\section*{Arsenic in silicon: diffusion parameters from first moments}

\subsection*{Data and task}
Three initially undoped silicon wafers, $k=1,2,3$, each treated as the half-space $x>0$, take up arsenic at one temperature for $t=3600$~s. Their surface concentrations are held at $C_k$. Each depth profile $C(x,t)$ is reduced to its first moment $M_k=\int_0^\infty xC\,dx$. The values are made for this exercise, so the inferred parameters belong to the model.

\begin{center}
\begin{tabular}{ccc}
$k$ & $C_k$ (cm$^{-3}$) & $M_k$ (cm$^{-1}$)\\
\hline
1 & $1.00 \times 10^{18}$ & $5.75 \times 10^{6}$\\
2 & $2.00 \times 10^{19}$ & $3.08 \times 10^{8}$\\
3 & $1.00 \times 10^{20}$ & $6.79 \times 10^{9}$
\end{tabular}
\end{center}

Take the errors as independent, with relative standard deviations $\sigma_C=1\,\%$ and $\sigma_M=2\,\%$, and $t$ as error-free. The diffusivity is $D=D_i(n/n_i)^r$, where $n$ is the electron density and $n_i$ its intrinsic value. Find the constants $D_i$, $n_i$ and $r>-1$, with their uncertainties.

\subsection*{Flux potential}
Assume that arsenic is the sole dopant and is fully, singly ionized. Electrons and holes (density $p$) obey equilibrium Boltzmann statistics, $np=n_i^2$, and quasineutrality, $n-p=C$. The field is then $E=-(k_BT/q)\,\partial_x\ln n$, with $q$ the elementary charge. With the Einstein relation, the arsenic flux is
\begin{equation}
J=-D\,\partial_xC+\frac{qD}{k_BT}\,CE=-\frac{D}{n}\,\partial_x(nC).
\end{equation}
Since $nC=n^2-n_i^2$, this equals $-2D\,\partial_xn$, or
\begin{equation}
J=-\partial_x\Phi,\qquad \Phi=\frac{2D_i\,n^{r+1}}{(r+1)\,n_i^r}.
\end{equation}
Under these premises the result holds at any $C/n_i$. For an acceptor with $D=D_i(p/n_i)^r$, the charge is reversed and $\partial_x\ln p=-\partial_x\ln n$, so $p$ replaces $n$.

Multiply $\partial_tC=-\partial_xJ$ by $x$ and integrate by parts, with $xJ\to0$ and $n\to n_i$ at depth:
\begin{equation}
\frac{dM_k}{dt}=\int_0^\infty J\,dx=\Phi|_{x=0}-\Phi|_{x\to\infty}.
\end{equation}
The right side is constant in time. Put $s=r+1$ and $\theta_k=\mathrm{arsinh}(C_k/2n_i)$, so that $n=n_ie^{\theta_k}$ at the surface. Starting from $M_k=0$,
\begin{equation}\label{eq:moment}
M_k=\frac{2D_in_it}{s}\left(e^{s\theta_k}-1\right).
\end{equation}

\subsection*{Inversion}
Ratios of moments eliminate $D_i$. Starting from $n_i=C_2$, alternately solve the ratio $M_3/M_2$ for $s$ and the ratio $M_2/M_1$ for $n_i$ until both are reproduced. Then $M_1$ fixes $D_i$:
\begin{equation}
r=1.00,\quad n_i=8.0 \times 10^{18}\ \mathrm{cm^{-3}},\quad D_i=1.50 \times 10^{-15}\ \mathrm{cm^2/s}.
\end{equation}
Thus $C_1<n_i<C_2$: the data span the crossover from intrinsic to extrinsic diffusion.

The inversion makes Eq.~\eqref{eq:moment} pass through all three data points, as the plot of the apparent diffusivity $M_k/(C_kt)$ against $C_k$ shows for the inferred $D_i$, $n_i$ and $r$. The curve bends from the intrinsic plateau $D_i$ to the extrinsic power law $(2D_i/s)(C_k/n_i)^r$ around $n_i=8.0 \times 10^{18}$~cm$^{-3}$. Wafer 1 lies close to the plateau, wafer 2 just beyond the bend and wafer 3 on the power law.

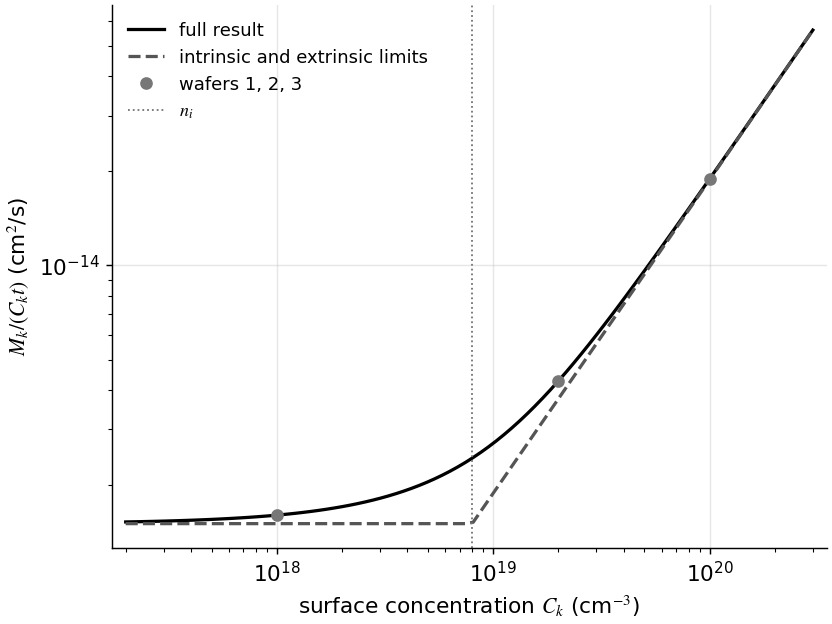

\subsection*{Error propagation}
Differentiate the logarithm of Eq.~\eqref{eq:moment}, using $\delta\theta_k=\tanh\theta_k\,(\delta\ln C_k-\delta\ln n_i)$. To first order, the data errors enter through
\begin{equation}
\epsilon_k\equiv\delta\ln M_k-g_k\,\delta\ln C_k=\delta\ln D_i+(1-g_k)\,\delta\ln n_i+b_k\,\delta r,
\end{equation}
where
\begin{equation}
g_k=\frac{s\tanh\theta_k}{1-e^{-s\theta_k}},\qquad b_k=\frac{\theta_k}{1-e^{-s\theta_k}}-\frac1s.
\end{equation}
Inverting these three linear equations at the solution gives
\begin{equation}
\begin{pmatrix}\delta\ln D_i\\ \delta\ln n_i\\ \delta r\end{pmatrix}
=B\begin{pmatrix}\epsilon_1\\ \epsilon_2\\ \epsilon_3\end{pmatrix},\qquad
B=\begin{pmatrix}
1.09 & -0.12 & 0.02\\
1.62 & -2.41 & 0.79\\
0.25 & -1.11 & 0.86
\end{pmatrix}.
\end{equation}
The $\epsilon_k$ are independent, so component $j$ has variance $\sum_kB_{jk}^2(\sigma_M^2+g_k^2\sigma_C^2)$. The standard deviations are $2.5\,\%$ for $D_i$, $7.8\,\%$ for $n_i$ and $0.04$ for $r$. The exponent therefore agrees with $r=1$ within one standard deviation. Wafer 1 supplies most of the variance of $D_i$.

Calibration errors shared by all wafers follow from the same equations. A small relative error $\eta$ in the concentration scale affects $C_k$ and $M_k$ alike, giving $\epsilon_k=(1-g_k)\eta$: it shifts $\ln n_i$ by $\eta$ and leaves $D_i$ and $r$ unchanged. A relative error $\eta$ in the depth scale gives $\epsilon_k=2\eta$: it shifts $\ln D_i$ by $2\eta$ and leaves $n_i$ and $r$ unchanged.